# Holding voltage of a grounded-gate PMOS transistor in snapback

A grounded-gate PMOS transistor contains a lateral pnp bipolar transistor. The p-type source is its emitter, the n-type body its base and the p-type drain its collector. In snapback, avalanche multiplication at the drain junction supplies the base current that keeps this pnp transistor on. The holding voltage follows from an electron balance in the body.

## Conventions and premises

Gate, source and body contact are at zero potential, and the drain is driven negative. All voltages and currents below are positive magnitudes:

- $V_D$ is the source-to-drain voltage.
- $V_J$ is the reverse bias applied across the drain–body junction.
- $V_{EB}$ is the forward bias of the source–body junction next to the channel.
- $I_D$ is the current leaving the device at the drain.
- $I_p$ is the hole current that is injected by the source, crosses the body and enters the drain depletion region.
- $I_{sh}$ is the shunt current through the body resistance $R_B$ between the inner body and the body contact.

The inner body sits at the potential $-V_{EB}$ and the drain at $-V_D$. Without series resistance in source and drain, the two junction voltages therefore add up to

$$V_D = V_J + V_{EB}. \tag{1}$$

The premises are:

1. The state is steady, and the channel carries no current.
2. Thermally generated current and electron injection from the drain are neglected.
3. Holes entering the drain depletion region are multiplied by the factor given by Miller's formula,
$$M = \frac{1}{1-(V_J/BV)^n}, \qquad 0\le V_J<BV, \tag{2}$$
where $BV$ is the breakdown voltage of the drain–body junction and $n>0$ is a constant.
4. The current gain $\beta>0$ is constant. It is the ratio of $I_p$ to the electron current that the body loses by recombination with injected holes and by injection into the source. Multiplication is not included in $\beta$.
5. The source injects holes when $V_{EB}$ has reached a fixed turn-on value $V_{on}$, and $V_{EB}$ then stays at $V_{on}$.

## Step 1: the electron current made by the avalanche

The hole current is $I_p$ at the body edge of the drain depletion region and $MI_p$ at the drain edge. By premise 2 no electrons enter from the drain, so the total current at the drain edge is

$$I_D = M I_p. \tag{3}$$

In a steady state the total current is the same at both edges. At the body edge holes carry $I_p$ of it, so electrons carry the rest:

$$I_n = I_D-I_p = (M-1)I_p. \tag{4}$$

These electrons flow into the n-type body, where they act as base current for the pnp transistor.

## Step 2: the electron balance in the body

Electrons leave the body in two ways. By the definition of $\beta$, the bipolar transistor consumes the electron current $I_p/\beta$. The body contact removes $I_{sh}=V_{EB}/R_B$. Supply and loss are equal in a steady state:

$$(M-1)I_p = \frac{I_p}{\beta}+I_{sh}. \tag{5}$$

The signs can be checked at the terminals. The source supplies $I_p+I_p/\beta$ and the body contact supplies $I_{sh}$. By equation (5) their sum is $I_p+(M-1)I_p=MI_p$, which is the drain current of equation (3).

## Step 3: the condition for self-sustained conduction

If the shunt current is negligible compared with $I_p/\beta$, equation (5) divided by $I_p$ gives

$$\boxed{\beta(M-1)=1}, \qquad M_h = 1+\frac{1}{\beta}. \tag{6}$$

The product $g=\beta(M-1)$ is a loop gain. Suppose that an outside source feeds a small electron current $i_0$ into the body while $M$ is held fixed. This current supports a hole current $\beta i_0$, whose multiplication returns an electron current $g\,i_0$ to the body. The next round returns $g^2i_0$, and so on. For $g<1$ the total electron current is

$$i = i_0\sum_{k=0}^{\infty} g^k = \frac{i_0}{1-g}. \tag{7}$$

The same total obeys $i=i_0+g\,i$, or $(1-g)\,i=i_0$. With $i_0=0$, a nonzero current requires $g=1$, in agreement with equation (6).

## Step 4: the holding voltage

Equation (2) is solved for the voltage:

$$\left(\frac{V_J}{BV}\right)^n = 1-\frac1M. \tag{8}$$

Inserting $M_h=(1+\beta)/\beta$ gives

$$1-\frac{1}{M_h}=1-\frac{\beta}{1+\beta}=\frac{1}{1+\beta}. \tag{9}$$

The positive $n$-th root is the junction voltage in the holding state:

$$\boxed{V_{J,h}=BV\,(1+\beta)^{-1/n}}. \tag{10}$$

By equation (1), the holding voltage between source and drain is

$$\boxed{V_h = BV\,(1+\beta)^{-1/n}+V_{on}}. \tag{11}$$

If $V_{on}$ is neglected against $V_{J,h}$, the holding voltage reduces to $BV(1+\beta)^{-1/n}$.

## Step 5: how the shunt current shapes the snapback

Let $\sigma=I_{sh}/I_D$ be the fraction of the drain current that passes through the body resistance. Dividing equation (5) by $I_p=I_D/M$ gives

$$M-1=\frac1\beta+\sigma M
\quad\Longrightarrow\quad
\frac1M=\frac{\beta(1-\sigma)}{1+\beta}. \tag{12}$$

Equation (8) then becomes

$$\left(\frac{V_J}{BV}\right)^n
=1-\frac{\beta(1-\sigma)}{1+\beta}
=\frac{1+\beta\sigma}{1+\beta}. \tag{13}$$

By premise 5 the shunt current is fixed at $I_{on}=V_{on}/R_B$ while the pnp transistor conducts. Hence $\sigma=I_{on}/I_D$, and

$$V_J(I_D)=BV\left[\frac{1+\beta I_{on}/I_D}{1+\beta}\right]^{1/n},
\qquad I_D>I_{on}. \tag{14}$$

Two limits fix the ends of this curve:

- **Trigger point.** As $I_D\to I_{on}$, the fraction $\sigma$ tends to 1 and $V_J$ tends to $BV$. The terminal voltage tends to $V_t=BV+V_{on}$.
- **Holding state.** As $I_D\to\infty$, the fraction $\sigma$ tends to 0 and $V_J$ tends to $V_{J,h}$.

Between these ends the slope is

$$\frac{dV_J}{dI_D}=-\frac{V_J}{n}\,\frac{\beta I_{on}}{I_D\,(I_D+\beta I_{on})}<0. \tag{15}$$

The voltage therefore falls as the current rises, which is the snapback. It approaches the holding value from above. In this model $V_h$ is the lower bound of the terminal voltage during bipolar conduction, and a steady bipolar state does not exist at $V_D\le V_h$ when $R_B$ is finite.

## Step 6: the consequence of a low pnp gain

The depth of the snapback is the difference between the trigger and holding voltages. The turn-on voltage cancels:

$$V_t-V_h=BV\left[1-(1+\beta)^{-1/n}\right]. \tag{16}$$

The function $f(\beta)=(1+\beta)^{-1/n}$ has $f(0)=1$, the slope $f'(0)=-1/n$ and the second derivative

$$f''(\beta)=\frac1n\left(\frac1n+1\right)(1+\beta)^{-1/n-2}>0. \tag{17}$$

It is convex, so for $\beta>0$ it lies above its tangent at $\beta=0$, that is, $f(\beta)>1-\beta/n$. Equation (16) then gives the bound

$$0<V_t-V_h<\frac{\beta}{n}\,BV. \tag{18}$$

A low gain thus makes the snapback shallow. The reason is visible in equation (6): for $\beta<1$ the avalanche must more than double the incoming hole current, and this requires a junction voltage above $2^{-1/n}BV$.

## Numerical illustration: a PMOS model with low pnp gain

The model transistor has the following assumed parameters:

| Parameter | Assumed value |
|---|---|
| Breakdown voltage $BV$ | 10 V |
| Current gain $\beta$ | 0.5 |
| Miller exponent $n$ | 4 |
| Turn-on voltage $V_{on}$ | 0.8 V |
| Body resistance $R_B$ | 400 Ω |

**Holding state.** Equation (6) requires the multiplication factor $M_h=$ 3. Equation (10) gives the junction voltage $V_{J,h}=$ 9.04 V. Adding the turn-on voltage gives the holding voltage

$$V_h = 9.84\ \text{V}.$$

**Snapback depth.** The trigger voltage is $V_t=$ 10.80 V, so the voltage drops by 0.96 V. The bound in equation (18) is 1.25 V, and the drop lies below it.

**Effect of the shunt.** The shunt current is $I_{on}=$ 2 mA. At a chosen drain current of 100 mA it is the fraction $\sigma=$ 0.0200 of the total. Equations (14) and (1) give $V_D=$ 9.86 V, which is 22.5 mV above $V_h$.

The drain current $I_D$ is varied from the trigger point upwards in the plot of $V_D$, for the model gain $\beta=$ 0.5 and for a larger gain of 5, with $BV=$ 10 V, $n=$ 4, $V_{on}=$ 0.8 V and $R_B=$ 400 Ω held fixed. Both curves start at the same trigger voltage and approach their holding voltages from above, but the drop is much shallower at the low gain.

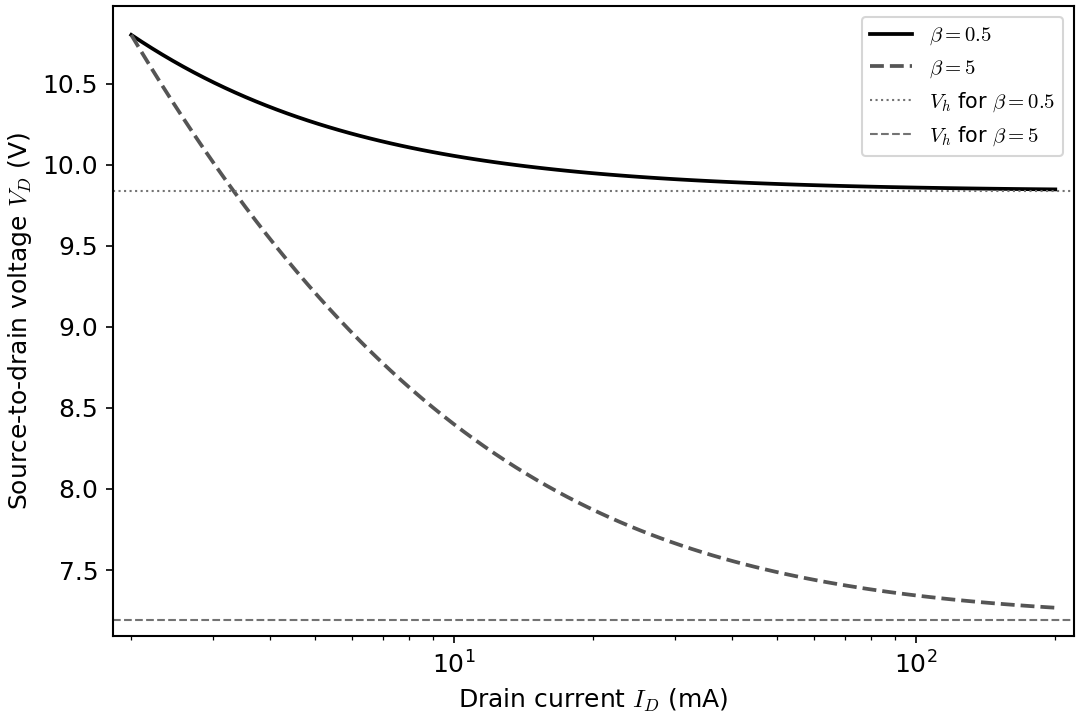

**Supply voltage.** For a chosen supply of 5 V across source and drain, $V_D$ lies below $V_h$. By the lower bound of Step 5, this supply cannot sustain the bipolar state of the model after the discharge has ended.